# Amorphous-interface roughness from cascade statistics

An implanted ion leaves its damage in a random amount at each depth. Two neighbouring columns of crystal that receive the same nominal fluence therefore collect different damage, and they reach the amorphisation threshold at different depths. The spread of these depths is the interface roughness derived here. It is the product of two factors: the relative fluctuation of the damage in a column, and the length over which the mean damage profile falls.

## 1. Premises and definitions

Depth $x$ is measured from the surface into the target. The surface is divided into equal squares of side $L$ and area $a=L^2$. Below each square lies a column. At depth $x$, a slice of thickness $\Delta$ centred on $x$ cuts a small volume $a\Delta$ out of the column.

The premises are these.

1. **Random arrival.** The ions arrive independently and uniformly over the surface with mean fluence $\Phi$. The number $N$ that enters one square then follows a Poisson distribution with mean and variance $\Phi a$.
2. **Independent deposits.** An ion deposits a random damage energy $e\ge 0$ in the slice. The deposits of different ions are independent of each other and of $N$, and they share one distribution with finite $\langle e^2\rangle$.
3. **Additive damage.** The damage energies of all ions add, without recovery between impacts.
4. **Sharp threshold.** A slice is amorphous where its damage energy per volume exceeds a fixed value $D_c$.
5. **Confinement.** The damage of an ion stays in the column that it enters. Section 6 removes this premise.

The average $\langle\cdot\rangle$ runs over all ions that enter the square, including those that leave no damage in the slice and count with $e=0$.

The mean damage energy per ion and per unit depth, averaged over the slice, is

$$F_D(x)=\frac{\langle e\rangle}{\Delta}.$$

## 2. Damage fluctuation in one column

The damage energy collected in the slice is the random sum

$$E=\sum_{i=1}^{N}e_i .$$

First hold $N$ fixed. The deposits are independent, so the conditional mean and variance are

$$\mathrm{mean}(E|N)=N\langle e\rangle,\qquad
\mathrm{var}(E|N)=N\left(\langle e^2\rangle-\langle e\rangle^2\right).$$

Now let $N$ vary. The mean becomes

$$\langle E\rangle=\Phi a\,\langle e\rangle .$$

The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

$$\mathrm{var}(E)=\Phi a\left(\langle e^2\rangle-\langle e\rangle^2\right)+\langle e\rangle^2\,\mathrm{var}(N).$$

Since $\mathrm{var}(N)=\Phi a$, the terms in $\langle e\rangle^2$ cancel:

$$\mathrm{var}(E)=\Phi a\,\langle e^2\rangle .$$

The second moment appears, rather than the variance of $e$, because the number of ions fluctuates as well as their deposits. Even if every ion deposited the same energy, the counting noise would remain.

Division by the squared mean gives the relative rms fluctuation $r$:

$$r=\frac{\sqrt{\mathrm{var}(E)}}{\langle E\rangle}
=\left[\frac{\langle e^2\rangle}{\langle e\rangle^2\,\Phi a}\right]^{1/2}.$$

## 3. From damage to depth

The damage energy density in the slice is $D(x)=E(x)/(a\Delta)$. Its mean is

$$\bar D(x)=\frac{\Phi a\langle e\rangle}{a\Delta}=\Phi F_D(x).$$

The mean profile reaches the threshold at the depth $\bar x$ defined by

$$\Phi F_D(\bar x)=D_c .$$

To follow the fluctuation, set $\eta=(\Phi a)^{-1/2}$ and write

$$D(x)=\Phi F_D(x)\left[1+\eta\,\xi(x)\right].$$

Here $\xi$ has zero mean, and by Section 2 its variance is $\langle e^2\rangle/\langle e\rangle^2$. The calculation is carried to first order in $\eta$. It assumes that $F_D$ and $\xi$ vary smoothly with depth, that $F_D'(\bar x)\neq0$, and that the column's own threshold depth lies near $\bar x$.

In a given column the interface lies where $D(x)=D_c$. Taking the logarithm and using the definition of $\bar x$ gives

$$\ln F_D(x)+\ln\left[1+\eta\,\xi(x)\right]=\ln F_D(\bar x).$$

Put $x=\bar x+\delta x$, where $\delta x$ is of order $\eta$. To first order, the first term on the left is

$$\ln F_D(\bar x)+\delta x\left.\frac{d\ln F_D}{dx}\right|_{\bar x},$$

and the second is $\eta\,\xi(\bar x)$. The change of $\xi$ across the distance $\delta x$ enters at second order, since it is multiplied by a further $\eta$. Hence

$$\delta x=-\frac{\eta\,\xi(\bar x)}{\left.d\ln F_D/dx\right|_{\bar x}} .$$

The sign can be read directly. On the deep side of the damage peak the logarithmic slope is negative, so a column with excess damage has a deeper interface.

## 4. The roughness formula

Define the roughness $w$ as the standard deviation of the first-order displacement $\delta x$. The standard deviation of $\eta\,\xi(\bar x)$ is $r$, evaluated at $\bar x$. Therefore

$$\boxed{\,w=\frac{1}{\left|d\ln F_D/dx\right|}\left[\frac{\langle e^2\rangle}{\langle e\rangle^2\,\Phi a}\right]^{1/2}\,}$$

with all depth-dependent quantities taken at $x=\bar x$.

### Gaussian damage profile

Let the slice-averaged profile be Gaussian, with peak value $F_0$, centre $X_d$ and standard deviation $s$:

$$F_D(x)=F_0\exp\left[-\frac{(x-X_d)^2}{2s^2}\right].$$

Its logarithmic derivative is

$$\frac{d\ln F_D}{dx}=-\frac{x-X_d}{s^2},$$

so the roughness becomes

$$w=\frac{s^2}{|\bar x-X_d|}\left[\frac{\langle e^2\rangle}{\langle e\rangle^2\,\Phi a}\right]^{1/2}.$$

The threshold condition supplies the depth. For $\Phi F_0>D_c$, its deeper solution is

$$\bar x=X_d+s\sqrt{2\ln\frac{\Phi F_0}{D_c}} .$$

At $\Phi F_0=D_c$ the interface sits at the damage peak, where the slope vanishes. That case is outside the premise $F_D'(\bar x)\neq0$.

## 5. What the averages contain

### Ions that miss the slice

Suppose that a fraction $p$ of the ions deposits damage in the slice. Among these ions the deposit has mean $\mu$ and variance $v\mu^2$, so that $v$ is a relative variance. With the zeros included,

$$\langle e\rangle=p\mu,\qquad \langle e^2\rangle=p(1+v)\mu^2 ,$$

and hence

$$r^2=\frac{1+v}{p\,\Phi a}.$$

The denominator is the mean number of ions that contribute to the slice. Leaving out the zeros while keeping $\Phi a$ would lose the factor $1/p$ and make the roughness too small for $p<1$.

### The threshold fixes the mean deposit

The mean deposit cannot be chosen independently of $D_c$. At the interface, $\Phi\langle e\rangle/\Delta=D_c$, so

$$\langle e\rangle=\frac{D_c\Delta}{\Phi}.$$

Inserting this into one of the two factors $\langle e\rangle$ in $r^2$ gives

$$r^2=\frac{\langle e^2\rangle}{\langle e\rangle}\,\frac{1}{D_c a\Delta}
=\frac{(1+v)\mu}{D_c a\Delta}.$$

The quantity $D_ca\Delta$ is the energy needed to bring the small volume to threshold. The relative fluctuation is therefore large when a typical single deposit $\mu$ supplies a large part of that energy. At fixed $\mu$ and $v$, the fluence has cancelled from $r$; it still acts on $w$ through the position $\bar x$ and the slope there.

### The slice thickness

The slice thickness is part of the definition of $w$. Take two adjoining slices with deposits $e_1$ and $e_2$ that have the same mean $m_1$ and the same second moment $m_2$. For the merged slice,

$$\frac{\langle(e_1+e_2)^2\rangle}{\langle e_1+e_2\rangle^2}
=\frac{2m_2+2\langle e_1e_2\rangle}{4m_1^2}\le\frac{m_2}{m_1^2},$$

because the Cauchy–Schwarz inequality gives $\langle e_1e_2\rangle\le m_2$. Merging such slices leaves the relative fluctuation equal or lowers it. A stated roughness thus needs both $L$ and $\Delta$.

## 6. Damage shared between columns

A cascade can spread sideways across the edge of a square. Premise 5 is now replaced by a lateral distribution: the damage $e$ that an ion deposits in the whole layer of thickness $\Delta$ is spread around its impact point with a fixed normalised density $g$. An ion that lands at surface position $\mathbf r$ then gives the chosen column the energy $f(\mathbf r)\,e$, with

$$f(\mathbf r)=\int_{\text{square}}g(\mathbf r'-\mathbf r)\,d^2r',\qquad 0\le f\le1 .$$

Impacts in different surface elements are independent. An element $d^2r$ receives on average $\Phi\,d^2r$ ions, so Section 2 applies to each element, and the contributions add:

$$\langle E\rangle=\Phi\langle e\rangle\int f\,d^2r,\qquad
\mathrm{var}(E)=\Phi\langle e^2\rangle\int f^2\,d^2r .$$

The integrals cover the whole surface plane. Since $g$ is normalised, exchanging the order of integration gives $\int f\,d^2r=a$. The mean damage is unchanged, as the energy lost to neighbouring columns is replaced by energy received from them. The squared relative fluctuation is multiplied by

$$\kappa=\frac1a\int f^2\,d^2r\le\frac1a\int f\,d^2r=1 .$$

Sharing therefore cannot increase the first-order roughness, and $w_{\rm sh}=\sqrt{\kappa}\,w$.

### Gaussian lateral spread

Let $g$ be a Gaussian with standard deviation $\sigma$ along each side of the square. Then $f$ is a product of two one-dimensional factors, and $\kappa=G^2$, where

$$G=\frac1L\int_{-\infty}^{\infty}f_1(y)^2\,dy$$

and $f_1(y)$ is the share that falls in the interval from 0 to $L$ for an impact at $y$.

Writing out $f_1^2$ produces a double integral over two points in the interval. The integral over $y$ convolves two Gaussians, which gives a Gaussian of variance $2\sigma^2$ in the separation $t$ of the points. Separations of size $t$ occur with weight $2(L-t)$, so

$$G=\frac2L\int_0^L(L-t)\,\frac{e^{-t^2/(4\sigma^2)}}{2\sigma\sqrt\pi}\,dt .$$

The two parts of this integral give

$$G=\operatorname{erf}\left(\frac{L}{2\sigma}\right)
-\frac{2\sigma}{L\sqrt\pi}\left[1-e^{-L^2/(4\sigma^2)}\right].$$

For a square, $\sqrt\kappa=G$, and the roughness with sharing is

$$w_{\rm sh}=G\,w .$$

When $L/\sigma\to0$, expansion gives $G\to L/(2\sigma\sqrt\pi)$. The confined formula grows as $1/L$, but the product $Gw$ approaches a finite value. In this limit the lateral spread, rather than the chosen square, sets the averaging area $4\pi\sigma^2$.

## 7. Numerical illustration: Xe ions into a model germanium target

Consider Xe ions of energy 100 keV, a fluence of 5 × 10¹³ cm⁻², and averaging over a square of side 15 nm. The damage parameters below are assumed, so the resulting roughness belongs to this model.

| Assumed parameter | Value |
|---|---|
| Threshold $D_c$ | 200 eV/nm³ |
| Peak damage per ion and depth $F_0$ | 2400 eV/nm |
| Damage centre $X_d$ | 20 nm |
| Damage standard deviation $s$ | 12 nm |
| Slice thickness $\Delta$ | 3 nm |
| Fraction of depositing ions $p$ at $\bar x$ | 0.3 |
| Relative variance $v$ of nonzero deposits | 1 |
| Lateral standard deviation $\sigma$ at $\bar x$ | 5 nm |

**Energy check.** Integrated over the target, the damage profile contains 68.7 keV per ion, which is less than the ion energy.

**Interface depth.** The ratio $\Phi F_0/D_c$ is 6. The mean interface therefore lies at $\bar x=$ 42.7 nm, a distance of 22.7 nm beyond the damage centre. The other solution of the threshold condition lies outside the target, so the amorphous layer reaches the surface and has one interface.

**Deposits.** The threshold condition gives $\langle e\rangle=$ 1200 eV with zeros included. The mean nonzero deposit is $\mu=$ 4000 eV.

**Damage fluctuation.** On average 112 ions enter the square, and 33.8 of them deposit damage in the slice. With confined damage, the relative fluctuation is

$r=\sqrt{(1+v)/(p\Phi a)}=$ 0.243.

**Conversion to depth.** The length $s^2/|\bar x-X_d|$ is 6.34 nm. The roughness with confined damage is therefore

$w=$ 1.54 nm.

**Lateral sharing.** The assumed lateral spread gives $G=$ 0.630. The relative damage fluctuation falls to 0.153, and the roughness becomes

$w_{\rm sh}=$ 0.972 nm.

Lateral sharing replaces the $1/L$ growth of the confined roughness by a finite limit for small squares. The plot shows both first-order roughnesses against the side $L$, with the fluence held at 5 × 10¹³ cm⁻², the lateral standard deviation at 5 nm and the other parameters as in the table. The curves approach each other for large squares, whereas towards small ones $w$ keeps rising and $w_{\rm sh}$ levels off towards 1.31 nm.

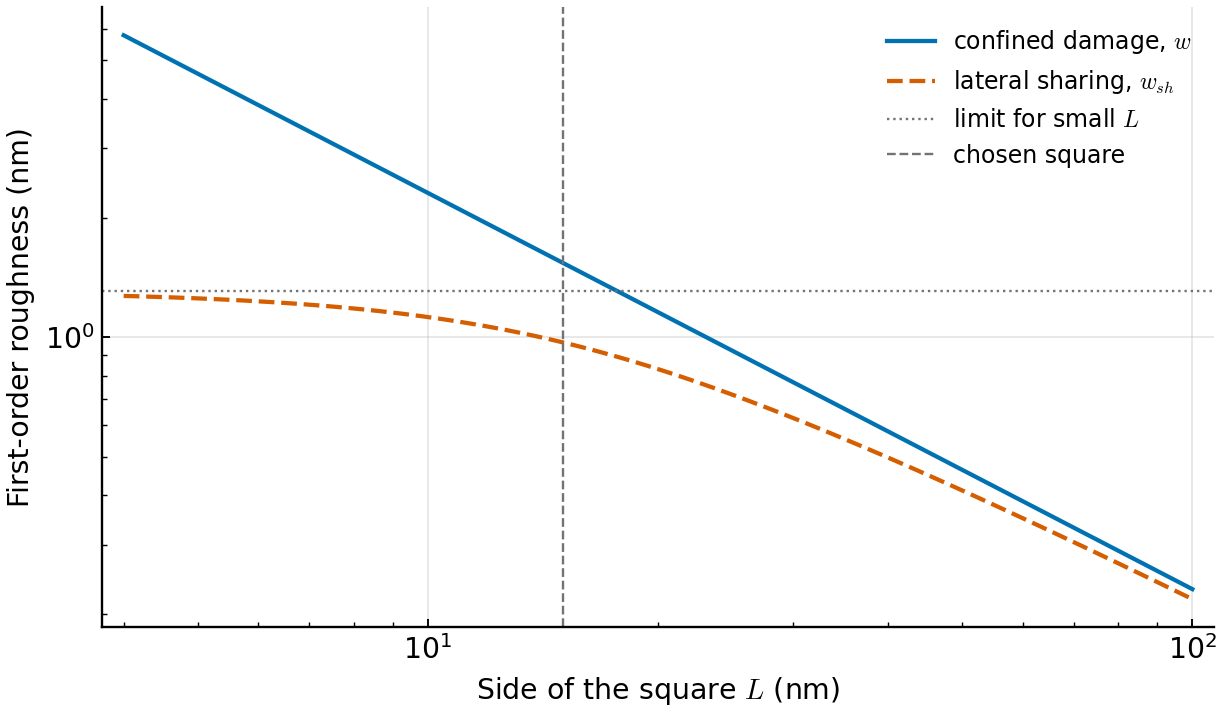

**Check of the first-order step.** Suppose that the damage of a column is scaled at every depth by $1\pm r_{\rm sh}$, with $r_{\rm sh}=Gr$. The Gaussian threshold condition can then be solved without expansion:

$$x_\pm=X_d+\sqrt{(\bar x-X_d)^2+2s^2\ln(1\pm r_{\rm sh})}.$$

The interface moves deeper by 0.887 nm for the upper sign and shallower by 1.08 nm for the lower sign. The first-order value lies between these two shifts. For this model, the rms interface roughness averaged over the square is thus 0.972 nm with lateral sharing, to first order in the damage fluctuation.